# Escaping metal against ionised flux fraction in a high-power impulse discharge

A sputtered metal atom that is ionised near the target can be drawn back to it. At a fixed return probability $\beta$ of the ions, with $0<\beta<1$, raising the ionised fraction of the outgoing metal therefore lowers the fraction of sputtered metal that escapes. The relation is

$$
E=\frac{1-\beta}{1-\beta+\beta F},
$$

where $E$ is the fraction of sputtered metal that escapes the target region and $F$ is the ionised fraction of the escaping metal. This page obtains the relation from a model with two states and then shows that it holds for any pathway with the same branches.

The example is a model chromium discharge that pretreats a wafer before a contact metal is deposited. Its rates are assumed, so the numbers belong to the model and are not measured properties of chromium.

## Definitions and premises

All fractions count metal atoms, whatever their charge.

- $\alpha$ is the probability that a sputtered atom is ionised in the target region.
- $\beta$ is the probability that an atom ionised there returns to the target.
- $E$ is the number of escaping atoms per sputtered atom.
- $F$ is the number of escaping ions divided by the number of all escaping metal atoms.

Four premises fix the pathway:

1. Every atom leaves the target as a neutral.
2. Neutrals either escape or are ionised. Ions either escape or return, and they do not recombine in the target region.
3. Escaped metal keeps its charge state and does not come back.
4. Escaped ions and neutrals have the same probability of reaching the wafer.

By premise 4, $F$ is the same at the exit of the target region and at the wafer. A returned ion ends its path. Any atom that it knocks out of the target counts as a new sputtered atom.

## The two-state model

Let $p_\mathrm{n}(t)$ and $p_\mathrm{i}(t)$ be the probabilities that an atom sputtered at $t=0$ is still in the target region as a neutral or as an ion. Four constant rates connect these states to their exits:

- $k_\mathrm{i}$: ionisation of a neutral
- $k_\mathrm{n}$: escape of a neutral
- $k_\mathrm{e}$: escape of an ion
- $k_\mathrm{b}$: return of an ion to the target

The balance equations are

$$
\dot p_\mathrm{n}=-(k_\mathrm{i}+k_\mathrm{n})p_\mathrm{n},\qquad
\dot p_\mathrm{i}=k_\mathrm{i}p_\mathrm{n}-(k_\mathrm{e}+k_\mathrm{b})p_\mathrm{i},
$$

with $p_\mathrm{n}(0)=1$ and $p_\mathrm{i}(0)=0$. Write $a=k_\mathrm{i}+k_\mathrm{n}$ and $b=k_\mathrm{e}+k_\mathrm{b}$. For $a\neq b$ the solution is

$$
p_\mathrm{n}=e^{-at},\qquad
p_\mathrm{i}=\frac{k_\mathrm{i}}{b-a}\left(e^{-at}-e^{-bt}\right).
$$

The mean times spent in the two states are the time integrals

$$
\int_0^\infty p_\mathrm{n}\,dt=\frac1a,\qquad
\int_0^\infty p_\mathrm{i}\,dt=\frac{k_\mathrm{i}}{ab}.
$$

Integrating the balance equations directly gives the same two times, also when $a=b$. Multiplying each time by an exit rate gives the probability of that exit:

| Exit | Probability from the rates | Probability from the branches |
|---|---|---|
| Escaped neutral | $k_\mathrm{n}/a$ | $1-\alpha$ |
| Escaped ion | $k_\mathrm{i}k_\mathrm{e}/(ab)$ | $\alpha(1-\beta)$ |
| Returned ion | $k_\mathrm{i}k_\mathrm{b}/(ab)$ | $\alpha\beta$ |

Here

$$
\alpha=\frac{k_\mathrm{i}}{k_\mathrm{i}+k_\mathrm{n}},\qquad
\beta=\frac{k_\mathrm{b}}{k_\mathrm{e}+k_\mathrm{b}}.
$$

The three probabilities add to 1. The first two give

$$
E=1-\alpha\beta,\qquad
F=\frac{\alpha(1-\beta)}{1-\alpha\beta}.
$$

## Eliminating the ionisation probability

Take $0\le\beta<1$. Multiply the expression for $F$ by its denominator and collect the terms in $\alpha$:

$$
F=\alpha(1-\beta+\beta F),\qquad
\alpha=\frac{F}{1-\beta+\beta F}.
$$

Inserting this $\alpha$ into $E=1-\alpha\beta$ gives

$$
E=\frac{1-\beta+\beta F-\beta F}{1-\beta+\beta F}
=\frac{1-\beta}{1-\beta+\beta F}.
$$

This is the stated trade-off, with no approximation beyond the premises.

## Numbers for the chromium model

The assumed neutral escape rate is $k_\mathrm{n}=$ 5 × 10⁴ s⁻¹. The assumed ion rates are $k_\mathrm{e}=$ 4 × 10⁴ s⁻¹ for escape and $k_\mathrm{b}=$ 1.6 × 10⁵ s⁻¹ for return, so $\beta=$ 0.800. Three assumed ionisation rates represent rising peak current, with the other rates held fixed. The last row is the very high peak current case.

| $k_\mathrm{i}$ (s⁻¹) | $\alpha$ | $F$ | $E$ | Escaping ions per sputtered atom, $EF$ |
|---|---|---|---|---|
| 5 × 10⁴ | 0.500 | 0.167 | 0.600 | 0.100 |
| 1.5 × 10⁵ | 0.750 | 0.375 | 0.400 | 0.150 |
| 4.5 × 10⁵ | 0.900 | 0.643 | 0.280 | 0.180 |

In the last row, the exit probabilities are 0.100 for an escaped neutral, 0.180 for an escaped ion and 0.720 for a returned ion. The first two add to $E=$ 0.280. The trade-off formula, supplied with $\beta$ and $F$, gives 0.280.

Down the table $E$ falls, while $EF$ rises. The pretreatment gains metal ions per sputtered atom even though fewer metal atoms, counting ions and neutrals together, escape per sputtered atom. As $k_\mathrm{i}\to\infty$ at fixed other rates, $F\to1$ and $E\to1-\beta$, which is 0.200 here.

## Comparison with the general statement

The constant rates are not needed for the relation. Suppose that $N$ atoms are sputtered during a whole pulse, $N_\mathrm{i}$ of them are ionised, and $N_\mathrm{b}$ of those ions return. Define $\alpha=N_\mathrm{i}/N$ and $\beta=N_\mathrm{b}/N_\mathrm{i}$, with $N_\mathrm{i}>0$. Then

$$
E=\frac{N-N_\mathrm{b}}{N}=1-\alpha\beta,\qquad
F=\frac{N_\mathrm{i}-N_\mathrm{b}}{N-N_\mathrm{b}}
=\frac{\alpha(1-\beta)}{1-\alpha\beta}.
$$

These are the equations of the two-state model, so the elimination above applies unchanged. The rates may vary during the pulse and from atom to atom.

The model also covers every pair with $0\le\alpha<1$ and $0\le\beta<1$. It suffices to choose

$$
\frac{k_\mathrm{i}}{k_\mathrm{n}}=\frac{\alpha}{1-\alpha},\qquad
\frac{k_\mathrm{b}}{k_\mathrm{e}}=\frac{\beta}{1-\beta}.
$$

The case $\alpha=1$ is the limit $k_\mathrm{i}/k_\mathrm{n}\to\infty$. Two states thus reproduce the general relation over its full range with $\beta<1$.

## Reading the trade-off

For $0<\beta<1$, the slope at fixed $\beta$ is

$$
\left(\frac{\partial E}{\partial F}\right)_\beta
=-\frac{\beta(1-\beta)}{(1-\beta+\beta F)^2}<0.
$$

Its magnitude falls as $F$ rises, so the first steps in ionised fraction lower the escaping fraction the most per unit of $F$. The escaping ions behave differently:

$$
\left(\frac{\partial (EF)}{\partial F}\right)_\beta
=\frac{(1-\beta)^2}{(1-\beta+\beta F)^2}>0.
$$

At fixed $F>0$, a lower return probability helps:

$$
\left(\frac{\partial E}{\partial\beta}\right)_F
=-\frac{F}{(1-\beta+\beta F)^2}<0.
$$

**Worked target.** Let the required ionised fraction be $F=$ 0.8. At $\beta=$ 0.800, the inverse formula requires $\alpha=$ 0.952, hence $k_\mathrm{i}=k_\mathrm{n}\alpha/(1-\alpha)=$ 1.00 × 10⁶ s⁻¹. The escaping fraction is then 0.238. With an assumed lower return probability of 0.6, the same $F$ gives $E=$ 0.455 and needs a smaller ionisation probability, $\alpha=$ 0.909.

The trade-off at fixed $\beta$ is plotted as $E$ against $F$ for $\beta=$ 0.800 and $\beta=$ 0.6, with the escaping ions $EF$ for $\beta=$ 0.800 and a vertical line at the required $F=$ 0.8. Both curves of $E$ fall most steeply at small $F$, and the one for the lower return probability stays higher for every $F>0$. Meanwhile $EF$ rises and meets $E$ for the same $\beta$ at $F=1$, where all escaping metal is ionised.

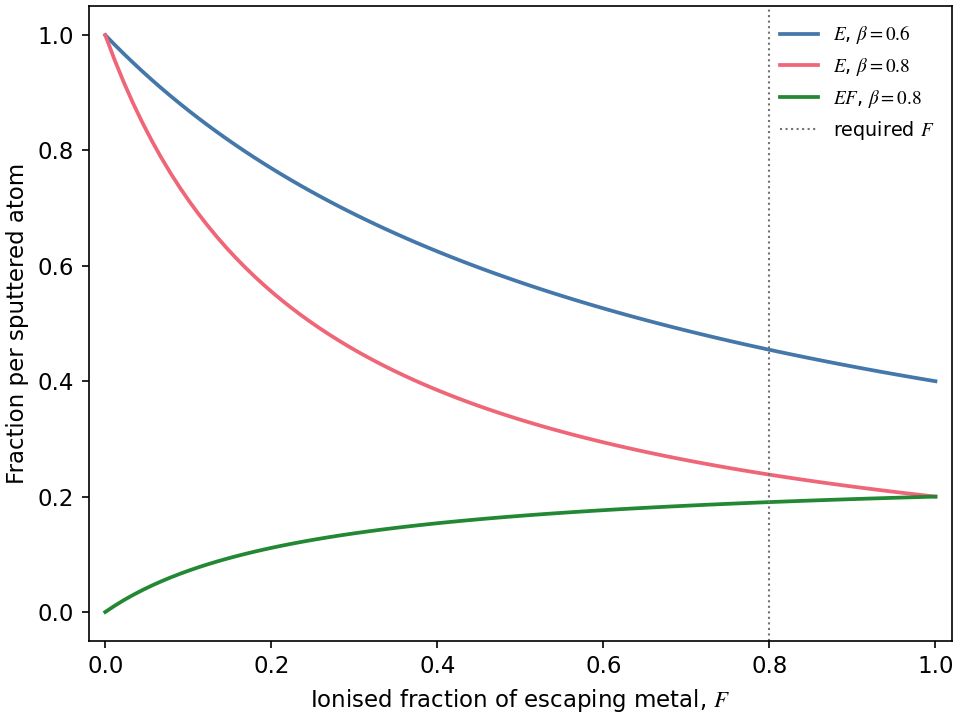

## Four mistakes to avoid

### Using $1-\beta F$ for the escaping fraction

The probability $\beta$ applies to all ions formed, whereas $F$ describes the metal that has already escaped. The difference is

$$
1-\beta F-E=\frac{\beta^2F(1-F)}{1-\beta+\beta F}.
$$

It is positive for $0<\beta<1$ and $0<F<1$, so the mistaken expression overstates the escaping metal. In the very high current case it gives 0.486 instead of 0.280.

### Averaging $F$ over time without weights

Suppose half of the atoms are sputtered under the conditions of the first table row and half under those of the last. The pulse has $\alpha=$ 0.700, which gives $F=$ 0.318 and $E=$ 0.440. The plain mean of the two $F$ values is 0.405, and inserting it into the trade-off gives 0.382. The correct mean of $F$ weights each part by its number of escaping atoms:

$$
F=\frac{E_1F_1+E_2F_2}{E_1+E_2}
$$

for two parts with equal numbers of sputtered atoms.

### Using the wafer value when transport differs

Drop premise 4 and let $r>0$ be the probability that an escaped ion reaches the wafer, divided by that for an escaped neutral. The ionised fraction at the wafer is

$$
F_\mathrm{w}=\frac{rF}{rF+1-F},\qquad
F=\frac{F_\mathrm{w}}{F_\mathrm{w}+r(1-F_\mathrm{w})}.
$$

The trade-off needs $F$ at the exit of the target region. For an assumed $r=$ 2, the very high current case has $F_\mathrm{w}=$ 0.783. Inserting that value directly gives an escaping fraction of 0.242. Converting it to $F$ first restores 0.280.

### Reading $E$ as a deposition rate

$E$ is counted per sputtered atom. Let each returned metal ion sputter $Y$ new atoms on average, and let all other ions sputter $G$ atoms. If every generation has the same $\alpha$, $\beta$ and $Y$, and if $\alpha\beta Y<1$, the total number sputtered is the geometric sum

$$
N=G\sum_{n=0}^{\infty}(\alpha\beta Y)^n=\frac{G}{1-\alpha\beta Y}.
$$

The number escaping per atom in $G$ is therefore, with $x=\alpha\beta$,

$$
\frac{EN}{G}=\frac{1-x}{1-Yx},\qquad
\frac{d}{dx}\frac{1-x}{1-Yx}=\frac{Y-1}{(1-Yx)^2}.
$$

At fixed $G$, stronger return lowers the escaping number for $Y<1$, leaves it unchanged for $Y=1$ and raises it for $Y>1$. For an assumed $Y=$ 0.8, $EN/G$ is 0.882 in the first table row and 0.660 in the last. The values of $E$ and $F$ in the table do not change, because they are ratios per sputtered or escaping atom.